\section*{Transport and quantum lifetimes for screened dislocations}

\textbf{Lecturer.} An electron in a two-dimensional gas threaded by charged dislocations has two lifetimes, and we want their ratio. The quantum lifetime $\tau_q$ is the mean time for which the electron stays in one plane-wave state. The transport lifetime $\tau_{\mathrm{tr}}$ is the decay time of its contribution to the current, and it sets the low-field mobility.

\textbf{Student.} Both come from collisions with the same obstacles. Why should they differ at all?

\textbf{Lecturer.} A collision removes the electron from its state whatever the angle, but a deflection through a small angle leaves most of its forward velocity intact. To turn that into a number we need a model. We use SI units, give the electron the charge $-e$ with $e>0$, and adopt five premises.

\begin{enumerate}
\item The electrons move in the $xy$ plane, in one subband with a normalised envelope $\chi(z)$. Their band is isotropic and parabolic, $E=\hbar^2k^2/2m$, with one valley and two spin states.
\item Each dislocation is an infinite, static, straight line along $z$ with a uniform charge $\rho$ per unit length. It acts through its electrostatic potential, which conserves spin.
\item The lines lie in a uniform medium of permittivity $\varepsilon$ for in-plane fields. The medium answers a potential $\Phi$ with the induced charge density $-\varepsilon\Phi/\lambda^2$. The constant length $\lambda$ stands for all the screening in the model; no separate response of the sheet is added.
\item The lines have independent, uniformly distributed positions, with $N_d$ lines per unit area.
\item Each line is weak, so that we work in the first Born approximation, and $\hbar/\tau_q\ll E$, so that we describe the electrons by the golden rule and the Boltzmann equation.
\end{enumerate}

\subsection*{Problem 1. The potential of one line}

\textbf{Lecturer.} Find the potential energy $U(r)$ of an electron at a distance $r$ from one line, and its transform in the plane, defined by $\tilde U(q)=\int U(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$.

\subsubsection*{Solution}

\textbf{Student.} Nothing depends on $z$. With the line charge and the induced charge as sources, Poisson's equation reads
\begin{equation}
\left(\nabla^2-\lambda^{-2}\right)\Phi=-\frac{\rho}{\varepsilon}\,\delta^{2}(\mathbf r).
\label{eq:poisson}
\end{equation}
The transform replaces $\nabla^2$ by $-q^2$ and the delta function by 1. Since $U=-e\Phi$,
\begin{equation}
\tilde U(q)=-\frac{e\rho}{\varepsilon\,(q^2+\lambda^{-2})}=\frac{V_0}{1+q^2\lambda^2},
\qquad V_0=-\frac{e\rho\lambda^2}{\varepsilon}.
\label{eq:uq}
\end{equation}

\textbf{Lecturer.} In real space this is
\begin{equation}
U(r)=-\frac{e\rho}{2\pi\varepsilon}\,K_0(r/\lambda).
\end{equation}
The modified Bessel function $K_0$ solves Eq.~\eqref{eq:poisson} for $r>0$ and decays at infinity. Because $-yK_0'(y)\to1$ as $y\to0$, the flux of the electric field out of a thin cylinder around the line is $\rho/\varepsilon$ per unit length, as Gauss's law requires. A negative line has $V_0>0$ and repels the electron.

\textbf{Student.} But $K_0$ diverges on the line. Don't we need a core radius, and won't it turn up in the answer?

\textbf{Lecturer.} The divergence is logarithmic, and $r\ln r$ is integrable at the origin. The integral of $U$ over the plane is the finite quantity $V_0$, an energy times an area, and Eq.~\eqref{eq:uq} gives $|\tilde U(q)|\le|V_0|$ for every $q$. The matrix elements are therefore finite without a cutoff.

\subsection*{Problem 2. The scattering rate per unit angle}

\textbf{Lecturer.} Find the rate $w(\theta)\,d\theta$ at which the whole set of lines deflects an electron of wave number $k$ into the angles between $\theta$ and $\theta+d\theta$.

\subsubsection*{Solution}

\textbf{Lecturer.} Take a periodic box of area $A$ with $N=N_dA$ lines at the positions $\mathbf R_j$. The states are $A^{-1/2}e^{i\mathbf k\cdot\mathbf r}\chi(z)$. With $\mathbf q=\mathbf k'-\mathbf k$, the matrix element of the total potential is
\begin{equation}
M_{\mathbf k'\mathbf k}=\frac{\tilde U(q)}{A}\sum_{j=1}^{N}e^{-i\mathbf q\cdot\mathbf R_j}.
\end{equation}

\textbf{Student.} You have lost the thickness of the gas. Where is the form factor of the envelope?

\textbf{Lecturer.} The potential does not depend on $z$, so the integral over $z$ is $\int|\chi|^2dz=1$ for any envelope. Between two different subbands the same integral vanishes by orthogonality, so the lines cause no transitions out of our subband.

\textbf{Student.} Then I object to the sum. Waves scattered from different lines interfere, and you cannot just add probabilities.

\textbf{Lecturer.} We square first and average afterwards. The squared sum has $N$ terms equal to 1, and cross terms $e^{-i\mathbf q\cdot(\mathbf R_j-\mathbf R_l)}$ with $j\ne l$. By premise 4 the average of a cross term factorises, and each factor vanishes for a nonzero wave vector of the box. The element with $\mathbf q=0$ shifts all levels equally and causes no transition. The averaged golden rule is thus
\begin{equation}
W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,\frac{N_d}{A}\,|\tilde U(q)|^2\,\delta(E'-E).
\end{equation}

\textbf{Student.} For a large box I replace the sum over $\mathbf k'$ by $A(2\pi)^{-2}\int k'\,dk'\,d\theta$, with no factor 2 because the spin is conserved. The radial integral is $\int k'\,\delta(E'-E)\,dk'=m/\hbar^2$, which leaves
\begin{equation}
w(\theta)=\frac{N_d\,m}{2\pi\hbar^3}\,|\tilde U(q)|^2 .
\end{equation}
The delta function sets $k'=k$, so $q^2=2k^2(1-\cos\theta)$.

\textbf{Lecturer.} Now insert Eq.~\eqref{eq:uq} and separate the strength from the shape:
\begin{equation}
w(\theta)=\frac{\Gamma_0}{2\pi}\,\frac{1}{[1+a(1-\cos\theta)]^2},
\label{eq:w}
\end{equation}
where
\begin{equation}
\Gamma_0=\frac{N_d\,mV_0^2}{\hbar^3}=\frac{N_d\,m\,e^2\rho^2\lambda^4}{\hbar^3\varepsilon^2},
\qquad a=2k^2\lambda^2 .
\label{eq:defs}
\end{equation}
The density and the charge of the lines sit in the rate $\Gamma_0$. The dependence on angle is fixed by the pure number $a$.

\subsection*{Problem 3. Two averages of one rate}

\textbf{Lecturer.} Express both lifetimes as integrals over $w(\theta)$, and find how a weak uniform electric field $F$ along $x$ changes the distribution function $f$.

\subsubsection*{Solution}

\textbf{Student.} The probability of remaining in the initial state decays at the total rate,
\begin{equation}
\frac{1}{\tau_q}=\int_{-\pi}^{\pi}w(\theta)\,d\theta .
\label{eq:defq}
\end{equation}
But the gas is made of fermions. Shouldn't the occupied final states be blocked?

\textbf{Lecturer.} Static lines give equal rates for a transition and its reverse. Let $f$ and $f'$ be the occupations of the two states. Gain minus loss is proportional to $f'(1-f)-f(1-f')=f'-f$, so the blocking terms cancel. If $\varphi$ is the angle between $\mathbf k$ and the $x$ axis, the collision term at a given energy is
\begin{equation}
C[f]=\int_{-\pi}^{\pi}w(\theta)\,[f(\varphi+\theta)-f(\varphi)]\,d\theta .
\end{equation}
An excess occupation placed in a single state decays at your rate. Our convention is that $\tau_q$ belongs to the probability, so the amplitude decays as $e^{-t/2\tau_q}$ and the full width of the level is $\hbar/\tau_q$.

\textbf{Student.} And the current? I won't accept a weight factor that is put in by hand.

\textbf{Lecturer.} Try $f=f_0(E)+g(E)\cos\varphi$, with $f_0$ the Fermi function. The isotropic part drops out of $C[f]$. In $\cos(\varphi+\theta)=\cos\varphi\cos\theta-\sin\varphi\sin\theta$ the second term integrates to zero, because $w$ is even. Hence $C[f]=-g\cos\varphi/\tau_{\mathrm{tr}}$ with
\begin{equation}
\frac{1}{\tau_{\mathrm{tr}}}=\int_{-\pi}^{\pi}w(\theta)\,(1-\cos\theta)\,d\theta .
\label{eq:deftr}
\end{equation}
The part of the distribution that carries the current keeps its shape and decays at this rate. The steady Boltzmann equation is $-(eF/\hbar)\,\partial f/\partial k_x=C[f]$. To first order in $F$ its left side is $-eFv\cos\varphi\;df_0/dE$, where $v=\hbar k/m$, so the trial form solves it with
\begin{equation}
g=eFv\,\tau_{\mathrm{tr}}\,\frac{df_0}{dE}.
\label{eq:g}
\end{equation}

\subsection*{Problem 4. The angular integrals}

\textbf{Lecturer.} Evaluate both rates for arbitrary $k\lambda$.

\subsubsection*{Solution}

\textbf{Student.} I would expand the cosine for small angles.

\textbf{Lecturer.} That would add the premise $a\gg1$, and we can do without it. For $b>|c|$ consider
\begin{equation}
J(b,c)=\int_{-\pi}^{\pi}\frac{d\theta}{b-c\cos\theta}.
\end{equation}
Substitute $u=\tan(\theta/2)$, so that $d\theta=2\,du/(1+u^2)$ and $\cos\theta=(1-u^2)/(1+u^2)$. Then
\begin{equation}
J(b,c)=\int_{-\infty}^{\infty}\frac{2\,du}{(b-c)+(b+c)u^2}=\frac{2\pi}{\sqrt{b^2-c^2}}.
\label{eq:J}
\end{equation}

\textbf{Student.} That has the wrong power. Our denominator is squared.

\textbf{Lecturer.} Differentiate under the integral sign, which is allowed because the denominator stays positive:
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\theta}{(b-c\cos\theta)^2}=-\frac{\partial J}{\partial b}=\frac{2\pi b}{(b^2-c^2)^{3/2}},
\end{equation}
\begin{equation}
\int_{-\pi}^{\pi}\frac{\cos\theta\,d\theta}{(b-c\cos\theta)^2}=\frac{\partial J}{\partial c}=\frac{2\pi c}{(b^2-c^2)^{3/2}}.
\end{equation}

\textbf{Student.} Equation~\eqref{eq:w} has $b=1+a$ and $c=a$, so $b-c=1$ and $b^2-c^2=1+2a$. Equation~\eqref{eq:defq} needs the first integral, and Eq.~\eqref{eq:deftr} needs the first minus the second. I get
\begin{equation}
\frac{1}{\tau_q}=\Gamma_0\,\frac{1+a}{(1+2a)^{3/2}},
\qquad
\frac{1}{\tau_{\mathrm{tr}}}=\frac{\Gamma_0}{(1+2a)^{3/2}} .
\label{eq:rates}
\end{equation}

\subsection*{Problem 5. The ratio and its meaning}

\textbf{Lecturer.} Form the ratio of the lifetimes, examine small and large $k\lambda$, and interpret the ratio in terms of successive collisions.

\subsubsection*{Solution}

\textbf{Student.} Both $\Gamma_0$ and the power of $1+2a$ cancel:
\begin{equation}
\boxed{\frac{\tau_{\mathrm{tr}}}{\tau_q}=1+2k^2\lambda^2}
\label{eq:ratio}
\end{equation}
That looks like the start of a series. Where is the term in $k^4\lambda^4$?

\textbf{Lecturer.} There is none, since we made no expansion in $k\lambda$. Under the five premises Eq.~\eqref{eq:ratio} holds for every $k\lambda$. At fixed $k$ and $\lambda$ it is independent of the line density, the line charge, the permittivity and the mass, because these enter through the common factor $\Gamma_0$.

For $k\lambda\ll1$ the transfer $q\le2k$ is too small to resolve the potential. The rate $w$ becomes isotropic, and both lifetimes tend to $1/\Gamma_0$. For $k\lambda\gg1$, Eq.~\eqref{eq:rates} gives
\begin{equation}
\frac{1}{\tau_q}\simeq\frac{\Gamma_0}{4k\lambda},
\qquad
\frac{1}{\tau_{\mathrm{tr}}}\simeq\frac{\Gamma_0}{8k^3\lambda^3}.
\end{equation}

\textbf{Student.} So weaker screening gives a longer transport lifetime? That cannot be right.

\textbf{Lecturer.} Remember that $\Gamma_0\propto\lambda^4$. At fixed $k$ and $\rho$, increasing $\lambda$ increases $|\tilde U|$ at every $q$, so both lifetimes shorten. For large $k\lambda$ the total rate grows as $\lambda^3$ and the transport rate as $\lambda$. The ratio rises because the added scattering is concentrated at small angles.

The plot below shows the two rates of Eq.~\eqref{eq:rates} in units of $\Gamma_0$, with their forms for large $k\lambda$; read it as varying $k$ at fixed $\lambda$, so that $\Gamma_0$ stays constant. On the logarithmic scale the gap between the two rates measures the ratio $1+2k^2\lambda^2$: it closes for $k\lambda\ll1$ and widens without limit for $k\lambda\gg1$. The gas of Problem 9, marked at $k\lambda=0.501$, lies in the crossover between the two regimes.

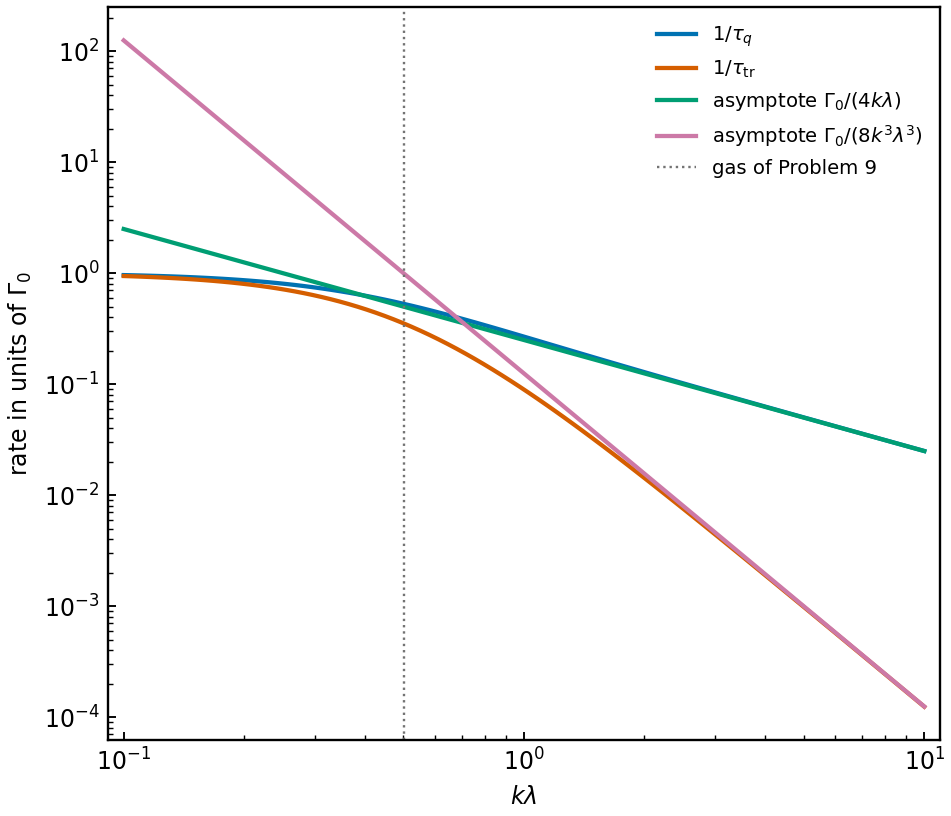

For the interpretation, take the mean cosine of a single deflection, weighted with $w$. The two integrals of Problem 4 give
\begin{equation}
\langle\cos\theta\rangle=\frac{a}{1+a}.
\label{eq:cos}
\end{equation}
Successive deflections are independent and symmetric about zero, so after $n$ of them the mean velocity along the initial direction is $v\langle\cos\theta\rangle^n$. Each flight lasts $\tau_q$ on average. The mean total displacement along that direction is therefore
\begin{equation}
v\tau_q\sum_{n=0}^{\infty}\langle\cos\theta\rangle^n=v\tau_q\,(1+a)=v\tau_{\mathrm{tr}} .
\end{equation}
The ratio is the effective number of flights over which the electron keeps its direction.

\subsection*{Problem 6. Mixed scatterers}

\textbf{Student.} You gave every line the same charge and allowed no other obstacle. I suspect that the cancellation depends on that.

\textbf{Lecturer.} Then find the ratio in two cases. In the first, independent families of lines have densities $N_i$ and charges $\rho_i$, with a common $\lambda$. In the second, an independent elastic mechanism adds the isotropic rate $\gamma/2\pi$ to $w(\theta)$.

\subsubsection*{Solution}

\textbf{Student.} The cross terms between families average to zero as in Problem 2, so the rates add. In the first case each family has the same angular shape, and the sum amounts to the replacement
\begin{equation}
N_d\,\rho^2\;\longrightarrow\;\sum_i N_i\,\rho_i^2
\end{equation}
in $\Gamma_0$. The ratio survives, even if the charges have both signs.

\textbf{Lecturer.} In the second case the cosine averages to zero over the added rate, so $\gamma$ is added to both rates. Write $\tau_d$ for the transport lifetime due to the lines alone. The total quantum rate is $(1+a)/\tau_d+\gamma$, and the total transport rate is $1/\tau_d+\gamma$. Their quotient is
\begin{equation}
\left(\frac{\tau_{\mathrm{tr}}}{\tau_q}\right)_{\!\mathrm{total}}=1+2k^2\lambda^2\,\xi,
\qquad \xi=\frac{1}{1+\gamma\tau_d},
\label{eq:mixed}
\end{equation}
where $\xi$ is the share of the lines in the transport rate.

\textbf{Student.} So the density and the charge come back through $\xi$.

\textbf{Lecturer.} They do. Their cancellation is a property of the lifetimes due to the lines. If you inserted the total ratio into Eq.~\eqref{eq:ratio} and solved for the screening length, you would obtain $\lambda\sqrt{\xi}$, which is too short whenever $\gamma>0$.

\subsection*{Problem 7. What a weak line is}

\textbf{Student.} For the lines alone the charge cancels. May I then make it as large as I like?

\textbf{Lecturer.} It cancels because we kept the first order in $U$, so the charge has to respect premise 5. Give that premise a measure: for an incident wave $e^{i\mathbf k\cdot\mathbf r}$, calculate the first-order scattered wave $\psi_1$ at the position of the line.

\subsubsection*{Solution}

\textbf{Lecturer.} First-order perturbation theory with outgoing waves gives
\begin{equation}
\psi_1(0)=-\frac{2m}{\hbar^2}\int\frac{d^2p}{(2\pi)^2}\,
\frac{\tilde U(|\mathbf p-\mathbf k|)}{p^2-k^2-i0}.
\end{equation}
The angular integral is Eq.~\eqref{eq:J} again, now with $b=1+\lambda^2(p^2+k^2)$ and $c=2\lambda^2pk$. Introduce $x=\lambda^2(p^2-k^2)$ and $s=\sqrt{1+2a}$. Then $b^2-c^2=x^2+2x+s^2$, which we call $Q(x)$, and
\begin{equation}
\psi_1(0)=-\frac{mV_0}{2\pi\hbar^2}\int_{-a/2}^{\infty}\frac{dx}{(x-i0)\sqrt{Q(x)}}.
\end{equation}

\textbf{Student.} The pole contributes $i\pi/s$ to the integral. For the principal value I need an antiderivative of $1/(x\sqrt Q)$.

\textbf{Lecturer.} Differentiation confirms that one is
\begin{equation}
-\frac1s\,\ln\left|\frac{s^2+x+s\sqrt{Q(x)}}{x}\right| .
\end{equation}
Its singular parts on the two sides of $x=0$ cancel. The argument of the logarithm tends to $s+1$ at infinity. At the lower limit, where $a/2=(s^2-1)/4$ and $\sqrt Q=1+a/2$, it equals $(s+1)^2/(s-1)$. Therefore
\begin{equation}
\psi_1(0)=-\frac{mV_0}{2\pi\hbar^2s}\left[\ln\frac{s+1}{s-1}+i\pi\right].
\end{equation}
The incident wave has modulus 1, so the relative size of the scattered wave on the line is $\eta=|\psi_1(0)|=|\rho|/\rho_*$, with
\begin{equation}
\rho_*=\frac{2\pi\hbar^2\varepsilon\,s}{m\,e\lambda^2}
\left[\pi^2+\ln^2\frac{s+1}{s-1}\right]^{-1/2}.
\label{eq:rhostar}
\end{equation}
We take $\eta\ll1$ as the meaning of a weak line. Equation~\eqref{eq:ratio} is the ratio at leading order in this parameter.

\subsection*{Problem 8. From one electron to the gas}

\textbf{Lecturer.} For a gas of sheet density $n_s$ at zero temperature, find the mobility limited by the lines and express the ratio through $n_s$.

\subsubsection*{Solution}

\textbf{Student.} The gas contains every wave number from zero to the Fermi value $k_F$. Surely I must average the lifetimes over the whole Fermi disc.

\textbf{Lecturer.} Let the current decide. With two spin states it is $j=-2e\int v\cos\varphi\,f\,d^2k/(2\pi)^2$. Insert Eq.~\eqref{eq:g}, integrate $\cos^2\varphi$ to $\pi$, and use $k\,dk=m\,dE/\hbar^2$ and $mv^2=2E$:
\begin{equation}
j=\frac{e^2F}{\pi\hbar^2}\int_0^\infty E\,\tau_{\mathrm{tr}}(E)\left(-\frac{df_0}{dE}\right)dE .
\end{equation}
At zero temperature $-df_0/dE=\delta(E-E_F)$, which selects the Fermi energy $E_F$. We take the quantum lifetime at the same energy.

\textbf{Student.} Counting states gives $n_s=2\pi k_F^2/(2\pi)^2$, so $k_F^2=2\pi n_s$ and $E_F=\pi\hbar^2n_s/m$. The current becomes $j=n_se^2\tau_{\mathrm{tr}}F/m$, and the mobility $\mu=j/(n_seF)$ is
\begin{equation}
\mu=\frac{e\tau_{\mathrm{tr}}}{m}
=\frac{\hbar^3\varepsilon^2\,(1+8\pi n_s\lambda^2)^{3/2}}{N_d\,m^2e\,\rho^2\lambda^4}.
\label{eq:mu}
\end{equation}
The ratio at the Fermi energy is
\begin{equation}
\frac{\tau_{\mathrm{tr}}}{\tau_q}=1+4\pi n_s\lambda^2 .
\label{eq:gas}
\end{equation}

\textbf{Lecturer.} At fixed $\lambda$ it is linear in the sheet density. Its excess over 1 is four times the mean number of electrons in a circle of radius $\lambda$.

\subsection*{Problem 9. An AlGaN/GaN electron gas}

\textbf{Lecturer.} Apply the model at zero temperature to an AlGaN/GaN gas with $n_s=10^{12}\ \mathrm{cm^{-2}}$ and $\lambda=2\ \mathrm{nm}$. Find the ratio and describe the angular distribution. Then find the separate lifetimes for model lines, and check premise 5.

\subsubsection*{Solution}

\textbf{Student.} The Fermi wave number is $k_F=0.251\ \mathrm{nm^{-1}}$, so $k_F\lambda=0.501$ and $a=0.503$. Equation~\eqref{eq:gas} gives
\begin{equation}
\frac{\tau_{\mathrm{tr}}}{\tau_q}=1.50.
\end{equation}
I expected a charged line to scatter sharply forward, with a ratio of ten or so.

\textbf{Lecturer.} That needs $k_F\lambda$ well above 1, and here it is below 1. By Eq.~\eqref{eq:w} the backward rate is the fraction $(1+2a)^{-2}=0.249$ of the forward rate. The rate falls to half its forward value where $a(1-\cos\theta)=\sqrt2-1$, which is at $79.9$ degrees. The mean cosine of Eq.~\eqref{eq:cos} is $0.335$. A ratio of 10 at this density would require $\lambda=\sqrt{9/(4\pi n_s)}=8.46\ \mathrm{nm}$.

\textbf{Student.} We have used no property of GaN so far. The separate lifetimes must need some.

\textbf{Lecturer.} They need a mass, a permittivity and the parameters of the lines. We assume the round model values $m=0.2\,m_e$ and $\varepsilon=10\,\varepsilon_0$, with $m_e$ the free-electron mass and $\varepsilon_0$ the vacuum permittivity. We write the uniform line charge as $\rho=-e\nu$ and assume the values of $N_d$ and $\nu$ in the first two columns below. The numbers that rest on these assumptions belong to the model. Equations~\eqref{eq:defs}, \eqref{eq:rates} and \eqref{eq:rhostar} give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$N_d$ ($\mathrm{cm^{-2}}$) & $\nu$ ($\mathrm{nm^{-1}}$) & $\tau_q$ (ns) & $\tau_{\mathrm{tr}}$ (ns) & $\tau_{\mathrm{tr}}/\tau_q$ & $\eta$\\
\hline
$10^{10}$ & $0.02$ & $0.226$ & $0.340$ & $1.50$ & $0.15$\\
$2 \times 10^{10}$ & $0.02$ & $0.113$ & $0.170$ & $1.50$ & $0.15$\\
$10^{10}$ & $0.01$ & $0.905$ & $1.36$ & $1.50$ & $0.077$\\
\hline
\end{tabular}
\end{center}

For the first row Eq.~\eqref{eq:mu} gives a mobility limited by the lines of $299\ \mathrm{m^2/(V\,s)}$. If an isotropic mechanism of equal transport rate were added, so that $\xi=1/2$, this mobility would be halved and Eq.~\eqref{eq:mixed} would give a total ratio of $1.25$.

\textbf{Student.} And do these lines meet premise 5?

\textbf{Lecturer.} The Fermi energy is $12.0\ \mathrm{meV}$, and in each row the level width $\hbar/\tau_q$ is less than a thousandth of it. The charge scale is $\rho_*/e=0.130\ \mathrm{nm^{-1}}$, and $\eta$ is below $1/5$ in each row. A line with an assumed $\nu=1\ \mathrm{nm^{-1}}$ would have $\eta=7.7$ and would lie outside the premise.

\textbf{Student.} Then within the premises, doubling the number of lines halves both lifetimes, and halving their charge makes both four times longer. The sheet density and the screening length fix the ratio, and for this gas the transport lifetime is $1.50$ times the quantum lifetime.